ALUMINIUM LOSS AT AN ALKALINE CATHODE: PROBLEMS WITH SOLUTIONS

Conventions and premises

An aluminium pad is the cathode under a layer of electrolyte. An external current of density i, counted positive when electrons enter the solution side of the pad, delivers q = i/F moles of electrons per area and time, where F is the Faraday constant. Fluxes J are positive when they point from the pad into the electrolyte. A⁻ stands for aluminate, Al(OH)₄⁻. Its diffusivity is D_A, and that of hydroxide is D_OH. Both are positive.

The model rests on these premises:

(P1) The external electrons reduce water at the pad.
(P2) The pad carries a film of solid Al(OH)₃ whose amount stays constant. The metal replaces what dissolves.
(P3) At the surface, Al(OH)₃ + OH⁻ ⇌ A⁻ is at equilibrium, with [A⁻] = K[OH⁻]. K is a constant without a unit.
(P4) A supporting electrolyte carries the ionic current, so OH⁻ and A⁻ move by diffusion.
(P5) A neutral sink at the far side of the layer takes up both ions. Their concentrations there are set to zero, which includes the OH⁻ of neutral water. H⁺ is left out of the balances.

The quantity sought is the yield y, the number of Al atoms that leave the metal per external electron.

PROBLEM 1. Bookkeeping at the pad

Three reactions run at the pad:

(a) H₂O + e⁻ → ½ H₂ + OH⁻
(b) Al + 3 OH⁻ → Al(OH)₃ + 3 e⁻
(c) Al(OH)₃ + OH⁻ → A⁻

Find how much OH⁻ leaves the pad as free ions, and how much H₂ forms, per external electron. Deduce a bound on y.

Solution 1

Take one external electron. By definition y atoms react in (b). Since the amount of solid hydroxide is constant, (c) also runs y times.

Reaction (b) releases 3y electrons inside the metal. They cannot accumulate, so (a) consumes them together with the external one. Reaction (a) therefore runs 1 + 3y times.

OH⁻ made in (a): 1 + 3y
OH⁻ used in (b): 3y
OH⁻ used in (c): y
Free OH⁻ left over: 1 − y

The hydrogen formed is (1 + 3y)/2 molecules. The sum of all steps is

(1 + 3y) H₂O + e⁻ + y Al → ½(1 + 3y) H₂ + y A⁻ + (1 − y) OH⁻.

Oxygen balances because 1 + 3y = 4y + (1 − y). The charge is −1 on both sides.

In a steady state the free OH⁻ must diffuse away. With J_A = yq and J_OH = (1 − y)q, addition gives

J_A + J_OH = q.   (1)

Each external electron thus sends out one negative ion, either OH⁻ or A⁻. The three electrons given up by an aluminium atom do not appear in (1), because the OH⁻ they produce is bound again in Al(OH)₃. Since OH⁻ diffuses towards the sink, J_OH ≥ 0 and hence y ≤ 1.

PROBLEM 2. Diffusion through the layer

The layer extends from x = 0 at the pad to x = δ at the sink. It may be partly blocked, for instance by a porous residue, which lowers both diffusivities by the same factor g(x) > 0. In the steady state, relate each flux to the surface concentration of its ion.

Solution 2

For either ion j, Fick's law reads J_j = −D_j g(x) dc_j/dx. In the steady state, with no reaction inside the layer, J_j does not depend on x. Division by D_j g(x) and integration from 0 to δ, with c_j(δ) = 0, give

c_j(0) = J_j Λ/D_j,   Λ = ∫₀^δ dx/g(x).

So

J_j = D_j c_j(0)/Λ.   (2)

The length Λ is the same for both ions. In an open layer g = 1 and Λ = δ. As an example of a blocked layer, g = 1/(1 + x²/δ²) gives Λ = δ + δ/3 = 4δ/3.

The assumption of no reaction inside the layer has to be consistent with the profiles. Integration from x to δ shows that both concentrations fall in the same proportion:

c_j(x)/c_j(0) = (1/Λ) ∫ₓ^δ dx′/g(x′).

Hence [A⁻]/[OH⁻] = K at every point before the sink. The solution is in equilibrium with the hydroxide of the pad throughout the layer, so there is no driving force for that hydroxide to deposit or dissolve on the way.

PROBLEM 3. The yield

Combine the balance (1), the transport law (2) and the surface equilibrium (P3). Find y and the surface concentration c_s of OH⁻. Discuss the role of the layer thickness.

Solution 3

With [OH⁻] = c_s and [A⁻] = K c_s at the surface, (2) gives

J_OH = D_OH c_s/Λ,   J_A = K D_A c_s/Λ.

Insertion into (1) yields

c_s = qΛ/(D_OH + K D_A).   (3)

The yield is J_A/q:

y = K D_A/(D_OH + K D_A).   (4)

The length Λ has cancelled. A thicker or more strongly blocked layer raises both surface concentrations in proportion to Λ, and this compensates for the longer path. The current density has cancelled as well, so the loss rate yq is proportional to the current.

Since D_OH > 0, the denominator exceeds the numerator and y < 1 for every finite K.

PROBLEM 4. What counts as a large K?

(i) Write y in terms of one dimensionless group and find its limits.
(ii) Find the relative change of y for a small relative change of K.
(iii) Compare y with an anode at which the whole current goes into Al → Al³⁺ + 3 e⁻.

Solution 4

(i) Let R = K D_A/D_OH. Then

y = R/(1 + R).

For R → 0, y → R. For R → ∞, y → 1. The yield is one half at R = 1, which means K = D_OH/D_A. K is therefore large, as far as the yield is concerned, when it is large against D_OH/D_A. If aluminate diffuses more slowly than hydroxide, K > 1 alone does not bring the yield to one half.

(ii) From ln y = ln R − ln(1 + R),

d ln y/d ln K = 1 − R/(1 + R) = 1 − y.

A small relative error in K enters the yield reduced by the factor 1 − y.

(iii) The anode loses 1/3 atom per electron. The cathode loses more than this if R/(1 + R) > 1/3, which is the same as R > 1/2. The cathode can exceed the anode because its aluminium is oxidised by water. The external current supplies the OH⁻ that carries the product away, one ion per atom.

PROBLEM 5. Uneven current over the pad

The current density now varies over the pad, as it does near an edge. The electrolyte is open (g = 1) and bounded by the pad, the sink and insulating walls. Show that (4) holds at each point of the pad.

Solution 5

In the steady state both concentrations obey Laplace's equation. Consider u = [A⁻] − K[OH⁻]. This function also obeys Laplace's equation. It is zero on the pad by (P3) and zero at the sink by (P5), and its normal derivative is zero on the walls. Green's identity gives

∫ |∇u|² dV = ∮ u (∂u/∂n) dS = 0,

because one of the two factors in the surface integral vanishes on each part of the boundary. So u is constant, and its value at the sink makes it zero everywhere.

It follows that [A⁻] = K[OH⁻] at every point, and the normal fluxes at the pad obey J_A/J_OH = K D_A/D_OH locally. With the local balance J_A + J_OH = q this is (4) again. The loss is concentrated where the current is concentrated, while the number of atoms per electron is the same everywhere on the pad.

Check with a concrete case. Let the electron flux be q₀[1 + ½ cos(πx/w)] on a strip 0 < x < w, with walls at both ends and the sink at height z = δ. The hydroxide concentration

[OH⁻] = q₀/(D_OH + K D_A) · { δ − z + (w/2π) cos(πx/w) sinh[π(δ − z)/w]/cosh(πδ/w) }

obeys Laplace's equation, vanishes at the sink and has no flux through the walls. At z = 0 the flux of both ions together equals the prescribed electron flux. Integrated over the strip, the aluminate flux divided by the electron flux is K D_A/(D_OH + K D_A).

PROBLEM 6. The start of the current

Result (4) belongs to the steady state. Let a constant current start at t = 0 in an electrolyte free of both ions and so deep that it can be treated as semi-infinite. Keep (P1) to (P4), take a uniform pad, and let D_A < D_OH. Find the yield.

Solution 6

For a constant flux J into a semi-infinite medium, the diffusion equation has the solution

c(x,t) = J { 2√(t/πD) exp(−x²/4Dt) − (x/D) erfc[x/(2√(Dt))] }.

At the surface this is c(0,t) = 2J√(t/πD). Try constant fluxes for both ions. The condition [A⁻] = K[OH⁻] at x = 0 becomes

J_A/√D_A = K J_OH/√D_OH.

The time has cancelled, so constant fluxes satisfy the equilibrium at all t > 0. With J_A + J_OH = q, the yield during the start is

y₀ = K√D_A/(√D_OH + K√D_A).   (5)

The square roots appear because each ion spreads over its own depth, proportional to √(Dt). In the steady state both share the depth set by the sink.

In (5) the ratio J_A/J_OH is K√(D_A/D_OH), while in (4) it is K D_A/D_OH. For D_A < D_OH the square root is the larger of the two, so y₀ > y.

The profiles must again be consistent with no deposition in the solution. With s = x/(2√(Dt)), the concentration relative to its surface value is

f(s) = exp(−s²) − √π s erfc(s),   f′(s) = −√π erfc(s) < 0.

At a given x the slower ion has the larger s and thus the smaller f. So [A⁻] < K[OH⁻] away from the surface, and the solution there is undersaturated with respect to the hydroxide of the pad.

PROBLEM 7. Cathodic pad with fresh amorphous hydroxide

A cathodic Al pad is covered by fresh amorphous hydroxide, modelled by an assumed K = 20. The assumed diffusivities are D_A = 10⁻⁹ m²/s and D_OH = 5 × 10⁻⁹ m²/s. The current density is 0.1 mA/cm², uniform over the pad, and the open layer is 0.5 mm thick. When the steady state has been reached, the pad holds 0.2 mg/cm² of metal. The atomic mass of Al is 26.98 amu. Find

(i) the yield and the hydrogen formed per electron,
(ii) the surface concentrations, and the change of pH against an inert cathode,
(iii) the time until the metal is used up,
(iv) the effect of twice the thickness and of twice the K,
(v) the K that would give a yield of 0.95,
(vi) the yield at the start of the current by (5).

Solution 7

(i) The controlling group is R = K D_A/D_OH = 4. Equation (4) gives

y = 0.800 Al atoms per electron.

This exceeds the 1/3 of the anode in Problem 4. By Problem 1 the hydrogen formed is (1 + 3y)/2 = 1.70 molecules per electron.

(ii) With Λ = δ, equation (3) gives

[OH⁻] = iδ/[F(D_OH + K D_A)] = 0.207 mol/m³,
[A⁻] = K[OH⁻] = 4.15 mol/m³.

An inert cathode has no hydroxide film to dissolve, so K = 0 in (3) and [OH⁻] = iδ/(F D_OH) = 1.04 mol/m³. The ratio of the two hydroxide concentrations is D_OH/(D_OH + K D_A) = 1 − y. At equal activity coefficients the surface pH of the Al pad is therefore lower by −log₁₀(1 − y) = 0.699. The dissolving hydroxide binds OH⁻ and holds the pH down, and the same binding removes the metal.

(iii) The metal content per area is n = m/M, where m is the mass per area and M the molar mass. It falls at the rate y i/F, so

t = mF/(M y i) = 8940 s.

This is the time for uniform loss at constant current, counted from the moment the steady state is reached.

(iv) Twice the thickness doubles both surface concentrations and leaves y and t unchanged. Twice the K raises the yield to 0.889, which is a factor of 1.11. The yield grows by less than K does, in line with Problem 4.

(v) Solving (4) for K gives

K = y D_OH/[(1 − y) D_A] = 95.

The K of this pad lies below that value. A K well above one thus still leaves a share 1 − y = 0.200 of the charge to free OH⁻, because K has to be compared with D_OH/D_A = 5.

(vi) Equation (5) gives y₀ = 0.899, which is above the steady yield.

How large must K be before most of the external charge leaves the pad as aluminate? The plot shows the steady yield (4) and the starting yield (5) against K, with D_A = 10⁻⁹ m²/s and D_OH = 5 × 10⁻⁹ m²/s held fixed. The steady yield reaches one half only at K = D_OH/D_A = 5, while the starting yield lies above it throughout and passes one half at a smaller K.

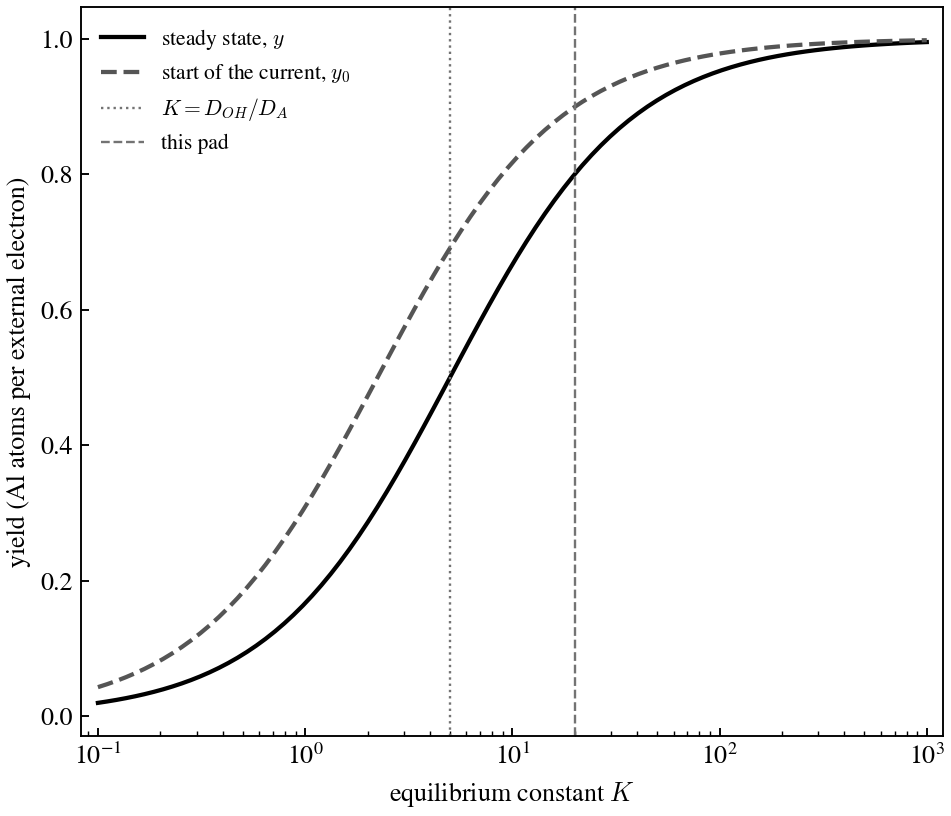

Answer: in the steady state this model pad loses 0.800 Al atoms per external electron, whatever the thickness of the electrolyte layer. The numbers are those of the model, since K and both diffusivities are assumed.